# How large is the velocity Verlet energy error at closest approach in a B–Si collision?

**Question**

I am integrating a head-on collision between a boron projectile ($m_1$ = 11 amu, laboratory kinetic energy $E_\text{lab}$ = 500 eV) and a silicon atom initially at rest ($m_2$ = 28 amu). The atoms are an isolated pair of classical, nonrelativistic point masses with no electronic energy loss. They repel through the model potential

$$V(r)=V_0\,e^{-r/a},$$

with the assumed parameters $V_0$ = 10000 eV and $a$ = 0.02 nm. I use velocity Verlet with a fixed step $h$ = 0.1 fs and evaluate the energy from the positions and velocities at whole steps.

1. By how much is the computed energy wrong at closest approach, and with which sign?
2. Does that error remain after the atoms separate?
3. Which step keeps the error below a fraction $\eta$ = 0.001 of the centre-of-mass energy throughout the collision?

**Answer**

To leading order in the step, the computed energy at closest approach is too high by the fraction $(vh/a)^2/48$ of the centre-of-mass energy, where $v$ is the relative speed far away. To the same order, the error returns to zero as the atoms separate. Both results follow from the energy change in a single step.

### Reduction to one coordinate

The Verlet update is linear in positions, velocities and forces, and the forces on the two atoms are equal and opposite. The centre-of-mass velocity therefore stays constant, and the whole energy error belongs to the relative motion. Let $r$ be the separation and $w$ the relative velocity, negative on approach, and define

$$\mu=\frac{m_1m_2}{m_1+m_2},\qquad E=\tfrac12\mu v^2=\frac{m_2}{m_1+m_2}E_\text{lab}.$$

Here $E$ is the true energy in the centre-of-mass frame. With primes for derivatives with respect to $r$, and $V'_n=V'(r_n)$, one step reads

$$\bar w=w_n-\frac{h}{2\mu}V'_n,\qquad r_{n+1}=r_n+h\bar w,\qquad w_{n+1}=\bar w-\frac{h}{2\mu}V'_{n+1}. \tag{1}$$

The computed energy is $H_n=\tfrac12\mu w_n^2+V(r_n)$. The expansion parameter, taken to be small, is

$$\varepsilon=\frac{vh}{a},$$

the distance covered per step at speed $v$ in units of the decay length.

### Energy change in one step

Write $\Delta$ for the change from step $n$ to step $n+1$, and $s=\Delta r=h\bar w$. Expressing both $w_n$ and $w_{n+1}$ through $\bar w$ by (1) gives

$$\Delta\left(\tfrac12\mu w^2\right)=-\frac s2\left(V'_n+V'_{n+1}\right)+\frac{h^2}{8\mu}\Delta\left(V'^2\right).$$

A Taylor expansion about the midpoint $\bar r=(r_n+r_{n+1})/2$ gives the change in potential energy:

$$\Delta V=\frac s2\left(V'_n+V'_{n+1}\right)-\frac{s^3}{12}V'''(\bar r)+O(s^5).$$

The first terms cancel in the sum, leaving

$$\Delta H=\frac{h^2}{8\mu}\Delta\left(V'^2\right)-\frac{h^3}{12}\bar w^3V'''(\bar r)+O(h^5). \tag{2}$$

The second term can also be written as a difference. With $\Delta r=h\bar w$ and $\Delta w=-hV'(\bar r)/\mu+O(h^3)$, the chain rule gives

$$\Delta\left(w^2V''+\frac{V'^2}{\mu}\right)=h\bar w^3V'''-\frac{2h\bar wV'V''}{\mu}+\frac{2h\bar wV'V''}{\mu}+O(h^3)=h\bar w^3V'''+O(h^3),$$

where the derivatives on the right are taken at $\bar r$. No even powers of $h$ appear, because at fixed $\bar r$ and $\bar w$ the replacement $h\to-h$ exchanges the two ends of the step. Inserting this in (2) and using $\tfrac18-\tfrac1{12}=\tfrac1{24}$,

$$\Delta H=h^2\,\Delta\left(\frac{V'^2}{24\mu}-\frac{w^2V''}{12}\right)+O(h^5).$$

Now sum over the steps, starting far away, where the bracket vanishes and $H=E$. The differences telescope. The remainders decay exponentially with separation, so they accumulate over a time of order $a/v$, that is, over a number of steps of order $1/\varepsilon$. Their sum is $O(h^4)$, and

$$H_n-E=h^2\left(\frac{V'^2}{24\mu}-\frac{w^2V''}{12}\right)_n+O(h^4). \tag{3}$$

At order $h^2$ the error is thus fixed by the current position and velocity.

### The exponential potential

Take $V_0>E$, as holds for the given data, so that the atoms turn at a positive separation. Let $u=V(r)/E$, which runs from 0 far away to 1 at the true turning point $r_c=a\ln(V_0/E)$. Then $V'=-Eu/a$ and $V''=Eu/a^2$. Inside the bracket of (3), which already carries a factor $h^2$, we may use $w^2=v^2(1-u)$. With $E/\mu=v^2/2$,

$$\frac{H-E}{E}=\varepsilon^2\left[\frac{u^2}{48}-\frac{u(1-u)}{12}\right]+O(\varepsilon^4)=\frac{\varepsilon^2}{48}\,g(u)+O(\varepsilon^4), \tag{4}$$

where $g(u)=5u^2-4u$. At closest approach $u=1$ and $g=1$, so to leading order

$$\boxed{\frac{H-E}{E}=\frac1{48}\left(\frac{vh}{a}\right)^2} \tag{5}$$

As long as $V_0>E$, the excess is positive and independent of $V_0$, since changing $V_0$ merely shifts the potential along $r$.

A step need not land on the turning point. Near that point one step changes $w$ by $hE/(\mu a)=\varepsilon v/2$, so the nearest step has $w/v=O(\varepsilon)$ and $u=1+O(\varepsilon^2)$. This alters (5) at order $\varepsilon^4$.

Equation (4) also gives the history of the error. On approach it is first negative, with a minimum of $-\varepsilon^2/60$ at $u=2/5$, where $g=-4/5$. It crosses zero at $u=4/5$ and rises to the peak (5). The same values recur in reverse order on the way out.

### 1. The error at closest approach

For the given data and the assumed potential:

- $\mu$ = 7.90 amu = 8.19 × 10⁴ eV fs²/nm²
- $v=\sqrt{2E_\text{lab}/m_1}$ = 9.37 × 10⁴ m/s = 0.0937 nm/fs
- $E$ = 359 eV
- $r_c$ = 0.0665 nm
- $\varepsilon$ = (0.0937 nm/fs)(0.1 fs)/(0.02 nm) = 0.468

Equation (5) gives a relative excess $\varepsilon^2/48$ = 0.457 %, so

$H-E$ = (0.00457)(359 eV) = **1.64 eV**.

The same value follows directly from (3) with $w=0$ and the force $|V'|=E/a$ = 1.79 × 10⁴ eV/nm:

$H-E$ = (0.1 fs)² (1.79 × 10⁴ eV/nm)² / (24 × 8.19 × 10⁴ eV fs²/nm²) = 1.64 eV.

The absolute error is the same in the laboratory frame. As a fraction of $E_\text{lab}$ it carries the extra factor $m_2/(m_1+m_2)$ and amounts to 0.328 %. The minima on either side of the peak lie at $-\varepsilon^2E/60$ = −1.31 eV.

### 2. The error after separation

As the atoms separate, $u\to0$ and $g\to0$, so the order-$\varepsilon^2$ error vanishes. The outgoing relative speed is again $v$ to this order. Since total momentum is conserved, the silicon atom leaves with speed $2m_1v/(m_1+m_2)$ and energy

$4m_1m_2E_\text{lab}/(m_1+m_2)^2$ = 405 eV,

with no correction of order $\varepsilon^2$.

To check this against the algorithm itself, set $x=(r-r_c)/a$, so that $u=e^{-x}$. Eliminating the velocities from (1) gives

$$x_{n+1}=2x_n-x_{n-1}+\frac{\varepsilon^2}{2}e^{-x_n},\qquad \frac{w_n}{v}=\frac{x_{n+1}-x_{n-1}}{2\varepsilon},\qquad \frac{H_n}{E}=\frac{w_n^2}{v^2}+u_n.$$

Start at $x_0$ = 10 with $w_0=-v\sqrt{1-u_0}$, so that $H_0=E$. The first step is $x_1=x_0+\varepsilon w_0/v+\varepsilon^2u_0/4$. For this finite starting distance the telescoped sum keeps its lower end, and the prediction is $H_n-E=E\varepsilon^2[g(u_n)-g(u_0)]/48$.

| Step $n$ | $u_n$ | $H_n-E$, iterated (eV) | $H_n-E$, predicted (eV) |
|---|---|---|---|
| 16 | 0.0783 | −0.462 | −0.463 |
| 20 | 0.415 | −1.32 | −1.31 |
| 22 | 0.760 | −0.268 | −0.250 |
| 24 | 1.00 | 1.63 | 1.64 |
| 26 | 0.858 | 0.394 | 0.412 |
| 29 | 0.357 | −1.30 | −1.30 |
| 48 | 5.99 × 10⁻⁵ | −9.46 × 10⁻⁵ | −9.49 × 10⁻⁵ |

Step 24 is the step of closest approach. In every row the two energy columns differ by less than one fiftieth of the peak, and by step 48 the error is below one thousandth of the peak. Comparing the energy before and after the collision therefore does not reveal the error made during it.

The error dips to about −1.3 eV, peaks at about 1.6 eV at closest approach, and dips once more before it dies away, as the plot against time shows. The points are the Verlet steps for $h$ = 0.1 fs ($\varepsilon$ = 0.468), started at $x_0$ = 10. They closely follow the curve, which is the leading-order result (4) evaluated along the exact trajectory from the same starting point.

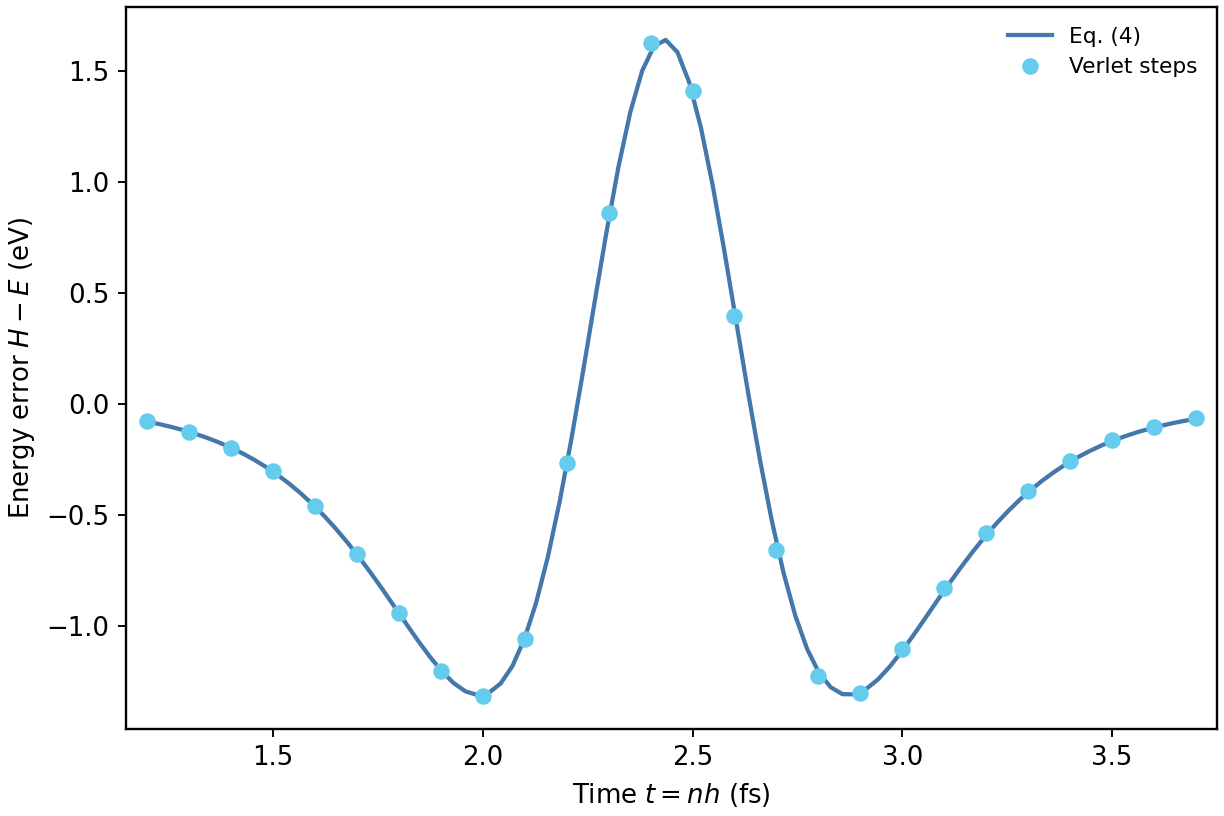

### 3. The step for a given tolerance

Since $-4/5\le g\le1$ for $0\le u\le1$, the leading error has its largest magnitude at closest approach. Requiring $\varepsilon^2/48\le\eta$ gives

$$h\le\frac av\sqrt{48\,\eta}.$$

With $a/v$ = 0.214 fs and $\eta$ = 0.001, the step for this model collision must satisfy, to leading order, $h\le$ **0.0468 fs**.